Coupling-constant integration of the exchange-correlation hole

The exchange-correlation energy of an electron gas contains a kinetic part as well as an interaction part. The derivation below expresses both through pair densities sampled at a set of interaction strengths λ. The density stays the same at every λ. The illustration is an electron gas with a cosine-modulated density in a model doped semiconductor.

1. Conventions and premises

N electrons of isotropic effective mass m* move in a medium of relative permittivity κ, at zero temperature. Lengths are in units of a* = 4πε₀κħ²/(m*e²) and energies in units of Ha* = ħ²/(m*a*²). In these units

T = −½ Σ_i ∇_i²,  W = Σ_(i<j) 1/|r_i − r_j|.

The density n(r) is summed over spin and integrates to N. All wavefunctions are normalised and antisymmetric. For a wavefunction Φ, write T[Φ] and W[Φ] for the expectation values of T and W.

Premise A. For each λ from 0 to 1, some wavefunction Ψ_λ minimises T[Φ] + λW[Φ] among all Φ with the given density n. The minimum is F_λ, and W_λ = W[Ψ_λ] is finite.

A simulation reaches Ψ_λ through the Hamiltonian

H_λ = T + λW + Σ_i v_λ(r_i),

with v_λ adjusted until the ground-state density is n. All states of density n have the same potential energy ∫ n v_λ dr. A ground state of H_λ with density n therefore minimises T + λW among them, as Premise A requires.

The Hartree energy and the exchange-correlation energy are defined by

E_H = ½ ∬ n(r) n(r')/|r − r'| dr dr',
E_xc = F_1 − F_0 − E_H.

Here F_0 is the non-interacting kinetic energy T_s at density n.

2. From an energy difference to an integral over λ

Take 0 ≤ λ < μ ≤ 1. The state Ψ_λ has density n, so it is a permitted trial state at coupling μ:

F_μ ≤ T[Ψ_λ] + μW_λ = F_λ + (μ − λ)W_λ.

Exchanging the roles of the two states gives

F_λ ≤ F_μ − (μ − λ)W_μ.

Together,

W_μ ≤ (F_μ − F_λ)/(μ − λ) ≤ W_λ.  (1)

Thus W_λ does not increase with λ. Divide the interval from 0 to 1 into M equal steps, apply (1) to each step and add:

(1/M) Σ_(k=1..M) W_(k/M) ≤ F_1 − F_0 ≤ (1/M) Σ_(k=0..M−1) W_(k/M).

Because W_λ is monotonic, its integral lies between the same two sums. The sums differ by (W_0 − W_1)/M, which tends to zero as M grows. Hence

F_1 − F_0 = ∫₀¹ W_λ dλ.  (2)

This step needs no derivative of the wavefunction or of v_λ. The fixed density enters where each state serves as a trial state for the other coupling.

3. From the integral to the hole

Define the pair density as the expectation value in Ψ_λ

P_λ(r,r') = ⟨Σ_(i≠j) δ(r − r_i) δ(r' − r_j)⟩.

Each pair occurs twice in this sum, so

W_λ = ½ ∬ P_λ(r,r')/|r − r'| dr dr'.

Where n(r) > 0, define the hole n_xc^λ by

P_λ(r,r') = n(r)[n(r') + n_xc^λ(r,r')].  (3)

The bracket is the density of the other electrons at r', given one electron at r. Integrating P_λ over r' gives (N − 1)n(r), because each electron has N − 1 partners. Equation (3) then gives

∫ n_xc^λ(r,r') dr' = −1

for every λ. Inserting (3) into W_λ yields

W_λ − E_H = ½ ∬ n(r) n_xc^λ(r,r')/|r − r'| dr dr'.  (4)

Let n̄_xc(r,r') = ∫₀¹ n_xc^λ(r,r') dλ. Since P_λ is non-negative, its integrals over λ and over position may be exchanged. With (2) and the definition of E_xc,

E_xc = ½ ∬ n(r) n̄_xc(r,r')/|r − r'| dr dr'.  (5)

This is the coupling-constant formula. The averaged hole also integrates to −1, because the hole does so at each λ.

The kinetic contribution can be separated. At λ = 1, F_1 = T[Ψ_1] + W_1, so

E_xc − (W_1 − E_H) = T[Ψ_1] − T_s ≥ 0.  (6)

The inequality holds because T_s is the smallest kinetic energy at density n. The hole at λ = 1 gives the interaction part W_1 − E_H. Averaging over λ adds the kinetic part.

4. Sampling the hole

Suppose that configurations are drawn from |Ψ_λ|². For two regions A and B, count the ordered pairs i ≠ j with electron i in A and electron j in B. The mean count is the integral of P_λ over r in A and r' in B. Divide it by the mean number of electrons in A, then subtract the mean number in B. By (3), the result is the hole charge in B, averaged over reference positions in A with weight n(r).

The energy needs less information than the full hole. Put r' = r + d and define

h(d) = (1/N) ∫ n(r) n̄_xc(r,r + d) dr.

Equation (5) becomes E_xc/N = ½ ∫ h(d)/|d| dd, where dd is the volume element of the separation d. A histogram of pair separations, averaged over λ and corrected for the product n(r)n(r + d), therefore suffices.

Diffusion Monte Carlo with a trial function Ψ_T samples the product Ψ_TΦ, where Φ is the projected state. Assume real functions, Φ = Ψ_λ up to normalisation, and Φ = Ψ_T + εχ with ⟨Ψ_T|Ψ_T⟩ = 1. For a pair count or another real multiplicative observable O, let

O_T = ⟨Ψ_T|O|Ψ_T⟩,  D = ⟨Ψ_T|O|χ⟩ − O_T⟨Ψ_T|χ⟩.

Expanding numerator and denominator to first order in ε gives

mixed average: ⟨Ψ_T|O|Φ⟩/⟨Ψ_T|Φ⟩ = O_T + εD + O(ε²),
pure average: ⟨Φ|O|Φ⟩/⟨Φ|Φ⟩ = O_T + 2εD + O(ε²).

Therefore

pure = 2 × mixed − O_T + O(ε²).  (7)

Apply (7) to P_λ and use the prescribed n in (3). The first-order trial-function error then cancels from the hole.

5. Replacing weak coupling by a compressed system

For 0 < λ ≤ 1, map each state Φ of density n to

Φ'(x_1,…,x_N) = λ^(−3N/2) Φ(x_1/λ,…,x_N/λ),

with spin labels unchanged. Lengths shrink by the factor λ. The prefactor preserves the norm, and the density becomes

n'(x) = λ⁻³ n(x/λ).

Two derivatives give T[Φ'] = λ⁻²T[Φ]. One inverse distance gives W[Φ'] = λ⁻¹W[Φ]. Consequently,

T[Φ] + λW[Φ] = λ²(T[Φ'] + W[Φ']).  (8)

The map between states of density n and states of density n' is one-to-one. It therefore takes a minimiser at coupling λ and density n to a minimiser at full coupling and density n'. With corresponding minimisers chosen, W_λ[n] = λW_1[n']. The same change of variables gives E_H[n] = λE_H[n'], so

W_λ[n] − E_H[n] = λ(W_1[n'] − E_H[n']).  (9)

Consider the cosine-modulated density n(z) = n₀[1 + A cos(qz)], with 0 ≤ A < 1. Its compressed partner has mean density n₀/λ³, wave number q/λ and the same relative amplitude A. A run at coupling λ can thus be replaced by a full-coupling run in a cell shortened by λ. The matching external potential is v_λ(x/λ)/λ².

6. The uniform gas

Let n be uniform and define rs by n = 3/(4πrs³), with rs in units of a*. A rigid uniform background of opposite charge cancels the Hartree energy of the mean density.

Premise B. In the limit of a large sample, (W_λ − E_H)/N converges for each λ from 0 to 1. Its full-coupling limit is u(rs), the interaction energy per electron including the background.

The compressed density n/λ³ has radius parameter λrs. Equation (9) gives the limit λu(λrs) at coupling λ > 0. By (1), the values at each sample size lie between those at λ = 1 and λ = 0. These endpoint sequences converge and are bounded, so the limit may be taken inside the λ integral:

ε_xc(rs) = ∫₀¹ λu(λrs) dλ.

Substituting s = λrs, with dλ = ds/rs, gives

ε_xc(rs) = rs⁻² ∫₀^rs s u(s) ds.  (10)

Multiplying by rs² and differentiating gives the inverse relation

u(rs) = 2ε_xc(rs) + rs dε_xc/drs.  (11)

The λ = 0 end can be evaluated for an unpolarised gas whose Ψ_0 is a determinant of plane waves filled up to k_F. Here n = k_F³/(3π²). With d = |r − r'| and x = k_F d, the spin-summed one-particle density matrix is

ρ(d) = (1/(π²d)) ∫₀^(k_F) k sin(kd) dk = 3n j₁(x)/x,
j₁(x) = (sin x − x cos x)/x².

In a determinant, exchange acts between equal spins. The two spins contribute equally, so P_0 = n² − ρ²/2 and

n_x(d) = −(9n/2)[j₁(x)/x]².

Its interaction energy per electron is

½ ∫₀^∞ n_x(d) 4πd dd = −(9πn/k_F²) ∫₀^∞ j₁(x)²/x dx.

With j₀(x) = sin x/x, direct differentiation gives

d(j₀² + j₁²)/dx = −4j₁²/x.

The sum j₀² + j₁² is 1 at x = 0 and tends to 0 at infinity, so the last integral is 1/4. The energy is therefore −3k_F/(4π). Since k_F rs = (9π/4)^(1/3), it equals −c/rs with

c = (3/(4π))(9π/4)^(1/3) = 0.4582.

As a check on (10), the function u(s) = −c/s returns ε_xc = −c/rs. This agrees with an exchange hole that does not change with λ.

7. Illustration: a cosine-modulated electron gas

Take a model doped semiconductor with a single isotropic band, an assumed effective mass of 0.3 electron masses and an assumed relative permittivity of 12. The electron density is

n(z) = n₀[1 + A cos(qz)],

with n₀ = 10¹⁹ cm⁻³ and A = 0.5. A fixed background compensates the mean charge. The units are a* = 2.12 nm and Ha* = 56.7 meV. The mean density corresponds to rs₀ = 1.36.

Two model premises close the calculation. First, the interaction energy of the uniform gas is taken as

u(s) = −c/s − a/(s + b),

with assumed dimensionless parameters a = 0.44 and b = 3.5. Second, the hole around an electron at z is given the interaction energy of the uniform-gas hole at the local density:

½ ∫ n_xc^λ(r,r')/|r − r'| dr' = λu(λrs(z)).

With θ = qz, the local radius parameter is

rs(θ) = rs₀(1 + A cos θ)^(−1/3).

It runs from 1.19 at the density maximum to 1.71 at the minimum.

Step 1: interaction energy at each coupling. Dividing (4) by N and averaging over one period gives

w(λ) = (1/π) ∫₀^π (1 + A cos θ)[−c/rs(θ) − aλ/(λrs(θ) + b)] dθ.

The factor 1 + A cos θ is the electron density relative to its mean. The wave number q has dropped out, so this local model gives the same energy per electron for every modulation period. The values are

λ = 0: w = −19.63 meV per electron
λ = 1/2: w = −22.63 meV per electron
λ = 1: w = −24.79 meV per electron

They decrease with λ, as (1) requires.

Step 2: average over λ. Simpson's rule on these three points gives

E_xc/N ≈ [w(0) + 4w(1/2) + w(1)]/6 = −22.49 meV.

Step 3: check with the scaling formula. Inserting the model u into (10) gives

ε_xc(rs) = −c/rs − (a/rs²)[rs − b ln(1 + rs/b)].

Averaging over the modulated density,

E_xc/N = (1/π) ∫₀^π (1 + A cos θ) ε_xc(rs(θ)) dθ = −22.49 meV.

The three-point result differs from this value by 0.0015 meV.

Step 4: separate the kinetic part. Equation (6) gives

(T[Ψ_1] − T_s)/N = E_xc/N − w(1) = 2.30 meV.

Using the hole at λ = 1 alone would omit this positive contribution. In this model, the magnitude of E_xc would then be too large by 10.2 percent. The coupling-constant average supplies the missing kinetic energy from pair densities alone.

The curve w(λ) falls all the way from λ = 0 to λ = 1, so its average E_xc/N lies above the full-coupling value w(1), and the gap between the two horizontal lines is the kinetic part, 2.30 meV per electron. Plotted is the interaction energy per electron of the model against the coupling strength, for n₀ = 10¹⁹ cm⁻³, A = 0.5, an effective mass of 0.3 electron masses, κ = 12, a = 0.44 and b = 3.5.

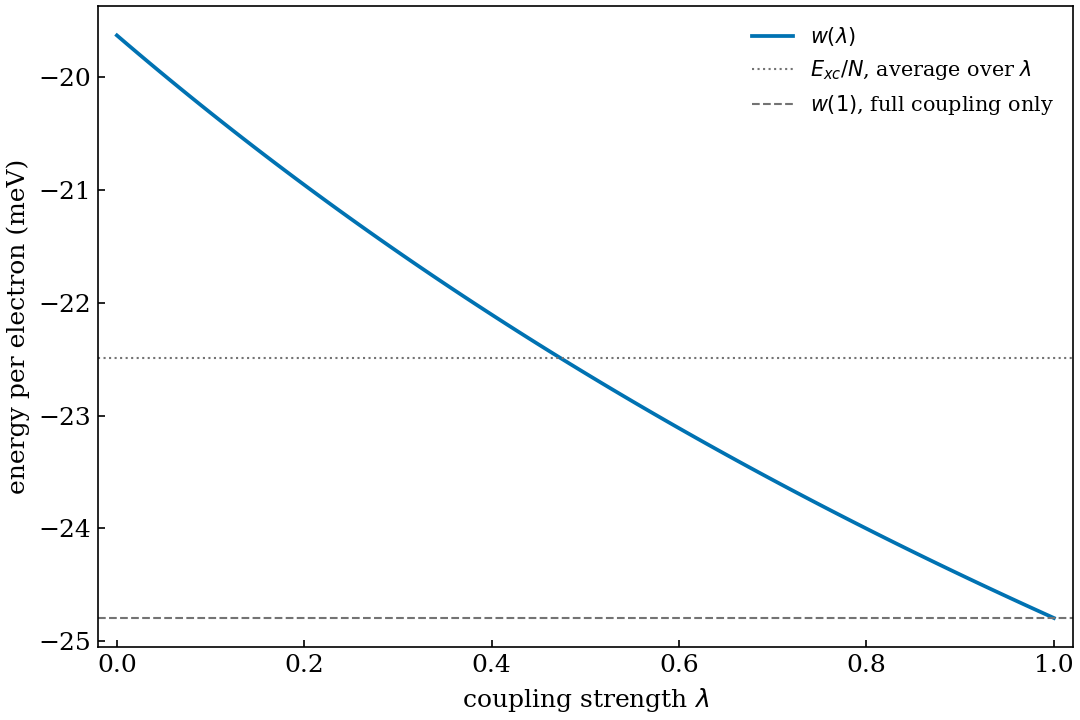

